# Which susceptibility sets the fluctuation field?

## The model and its readings

**Lecturer:** Take a model barium ferrite tape at 300 K, saturated one way and then held in a reverse field of magnitude $H$. Let $M$ be the magnetisation along the original direction. The field lies along the tape, and the demagnetising factor is assumed to be zero, so applied and internal fields coincide. We write

$$M=M_{\rm irr}-\chi_{\rm rev}H,$$

with $\chi_{\rm rev}$ constant. Particles of volume $v$ reverse at the rate $f_0e^{-E/k_BT}$ over the barrier

$$E(v,H)=Kv\left(1-\frac{H}{H_0}\right)^n,\qquad 0\le H<H_0 .$$

Return jumps are left out. The volumes are spread, while $K$, $H_0$ and $n$ are common to all particles. Let $V$ be the median volume, weighted by magnetic moment.

**Student:** Why should I accept any particular $n$?

**Lecturer:** For a uniaxial particle aligned with the field, put $c=\cos\theta$ and $h=H/H_0$. The energy is $Kv(1-c^2+2hc)$. It starts at $c=1$ and peaks at $c=h$, so the barrier is $Kv(1-h)^2$ and $n=2$.

For a generic orientation, a minimum and a maximum merge at $H_0$. Near there the energy along the path is $b(H_0-H)x-ax^3/3$, with $a,b>0$. Its extrema at $x=\pm\sqrt{b(H_0-H)/a}$ differ in energy by

$$\frac{4}{3}\,\frac{[b(H_0-H)]^{3/2}}{\sqrt a},$$

so $n=3/2$. Our model assumes this exponent at all fields used, and an attempt frequency $f_0=$ 10⁹ s⁻¹, also assumed.

Define $H_c(t)$ as the field that leaves zero remanence after acting for a time $t$. No particle is taken to jump while the field is removed, so the remanence is $M_{\rm irr}$. The exercise gives these readings at $t=$ 100 s and $H=H_c=$ 200 kA/m:

| Reading | Value |
|---|---|
| $S=-(\partial M/\partial\ln t)_H$ | 3.6 kA/m |
| $\chi_{\rm tot}=-(\partial M/\partial H)_t$ | 1.0 |
| $\chi_{\rm irr}=-(\partial M_{\rm irr}/\partial H)_t$ | 0.8 |

Find the stability ratio $KV/k_BT$ and the field needed for a pulse of 10⁻⁶ s.

## Wrong attempt: total susceptibility used

**Student:** Half of the median particles have reversed when $\exp(-f_0te^{-E/k_BT})=1/2$. Hence $E=k_BTL$ with $L=\ln(f_0t/\ln2)$, and Sharrock's law follows:

$$H_c(t)=H_0\left[1-\left(\frac{k_BT}{KV}\,L\right)^{1/n}\right].$$

The fluctuation field at $H_c$ is

$$H_f=\frac{k_BT}{|\partial E/\partial H|}=\frac{H_0-H_c}{nL}.$$

Then I read it off the loop:

$$H_f=\frac{S}{\chi_{\rm tot}}\qquad\text{(wrong)}.$$

This gives 3.60 kA/m. Solving the two relations above for the unknowns,

$$H_0=H_c+nLH_f,\qquad \frac{KV}{k_BT}=L\left(\frac{H_0}{H_0-H_c}\right)^n,$$

I get $H_0=$ 339 kA/m and $KV/k_BT=$ 98.0. The pulse field is 279 kA/m.

**Lecturer:** Those last four values are wrong.

## The symptom

**Student:** They reproduce the coercivity you gave me.

**Lecturer:** They must, because you used it to fix $H_0$. Test them on a reading you did not use: after 10000 s the exercise gives $H_c=$ 180 kA/m. Your parameters predict 184 kA/m. The reading has dropped by 20.0 kA/m, your prediction by 16.1 kA/m.

**Student:** So $H_c$ drifts faster than my fluctuation field allows.

**Lecturer:** Yes. Differentiating Sharrock's law gives

$$-\frac{dH_c}{d\ln t}=\frac{H_0-H_c}{nL}=H_f,$$

so a drift that is too slow means that $H_f$ is too small.

## The faulty line

**Student:** I still defend $S/\chi_{\rm tot}$. Time changes $M$ by $-S\,d\ln t$, and field changes it by $-\chi_{\rm tot}\,dH$. Balance them and you get my ratio.

**Lecturer:** You have found the drift of the field at constant *total* $M$. Along that path $H$ falls, so $\chi_{\rm rev}H$ falls, and $M_{\rm irr}$ must fall with it. More particles have reversed, and you are no longer following the same barrier. To stay with one class of particles, hold $M_{\rm irr}$ constant:

$$-\left(\frac{\partial H}{\partial\ln t}\right)_{M_{\rm irr}}=\frac{S}{\chi_{\rm irr}} .$$

The faulty line is $H_f=S/\chi_{\rm tot}$.

## The mended derivation

**Student:** Then show me that this ratio is $k_BT/|\partial E/\partial H|$, without assuming it.

**Lecturer:** Let $g(v)\,dv$ be the fraction of the moment in particles of volume $v$ to $v+dv$. Take $g$ to be broad enough that each class can be counted as reversed once its reversal probability passes one half. The boundary volume then satisfies $E(v_b,H)=k_BTL$:

$$v_b=\frac{k_BT\,L}{K(1-H/H_0)^n},\qquad M_{\rm irr}=M_r\left[1-2\int_0^{v_b}g(v)\,dv\right],$$

where $M_r$ is the saturation remanence. At fixed $H$ the reversible term does not change with time, and $dL=d\ln t$. Therefore

$$S=2M_r\,g(v_b)\,\frac{k_BT}{K(1-H/H_0)^n}.$$

If $g$ is constant over the volumes crossed during the measurement, $S$ does not depend on $t$, and with $M_0$ the value at a reference time $t_0$,

$$M=M_0-S\ln(t/t_0).$$

At fixed time,

$$\chi_{\rm irr}=2M_r\,g(v_b)\,\frac{n\,v_b}{H_0-H}.$$

**Student:** The distribution cancels in the ratio.

**Lecturer:** It does, and what remains is

$$\boxed{H_f=\frac{S}{\chi_{\rm irr}}=\frac{H_0-H}{nL}=\frac{k_BT}{|\partial E/\partial H|_{v_b}}=\frac{k_BT}{\mu_0M_sV_{\rm act}}}$$

The last form defines the activation volume $V_{\rm act}$, with $M_s$ the magnetisation inside a particle. At $H=H_c$ half the moment has reversed, so $v_b=V$, and your two solving formulas stand. They need the right $H_f$.

## The size of the error

**Student:** Let me redo it. I assume $M_s=$ 300 kA/m for the activation volume.

| Model result | Wrong | Mended |
|---|---|---|
| $H_f$ (kA/m) | 3.60 | 4.50 |
| $V_{\rm act}$ (nm³) | 3050 | 2440 |
| $H_0$ (kA/m) | 339 | 373 |
| $KV/k_BT$ | 98.0 | 81.2 |
| $H_c$ after 10000 s (kA/m) | 184 | 180 |
| Pulse field for 10⁻⁶ s (kA/m) | 279 | 299 |

The mended prediction after 10000 s now agrees with the reading to within 1 kA/m. But my $H_f$ was low by only 20.0 percent. Does that matter for a data tape?

**Lecturer:** Follow it through the model. Your stability ratio was high by 20.7 percent, and your pulse field was low by 19.7 kA/m, so a pulse of that strength would reverse less than half the median particles.

The two curves cross at 100 s, where both were made to fit the reading, and the mended one is steeper. They show Sharrock's law for $H_c(t)$ with your wrong and mended values of $H_0$ and $KV/k_BT$, at fixed $n=3/2$ and $f_0=$ 10⁹ s⁻¹. Towards long times the wrong curve passes above the second reading, and towards short pulses it falls increasingly below the mended one.

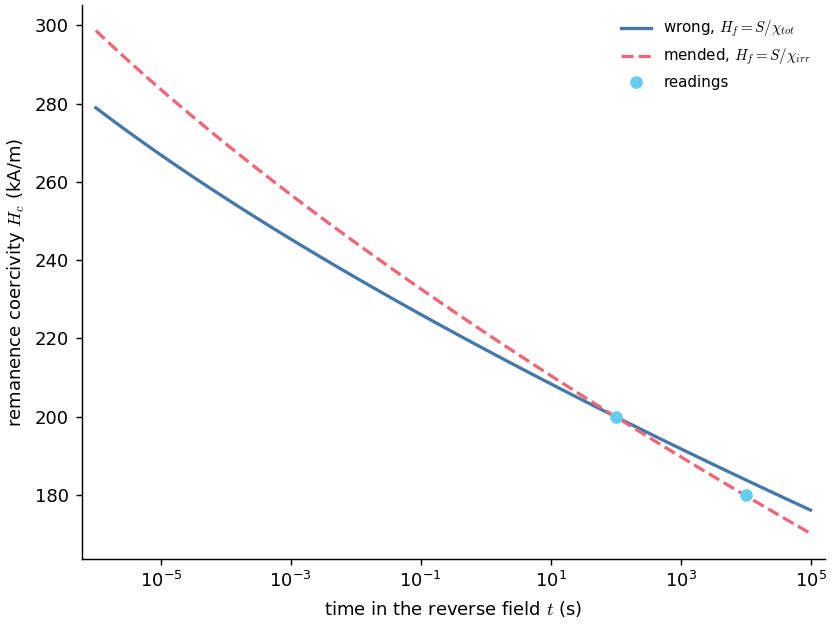

At zero field, the mean wait for a median particle's first jump is $f_0^{-1}e^{KV/k_BT}$. The error sits in the exponent, so you overestimated that wait by a factor of 2.1 × 10⁷.

**Student:** So the slip makes the tape look both easier to write and more stable than the model says.

**Lecturer:** Both follow from $\chi_{\rm tot}>\chi_{\rm irr}$: the larger denominator lowers $H_f$, which lowers $H_0$ and raises $KV/k_BT$.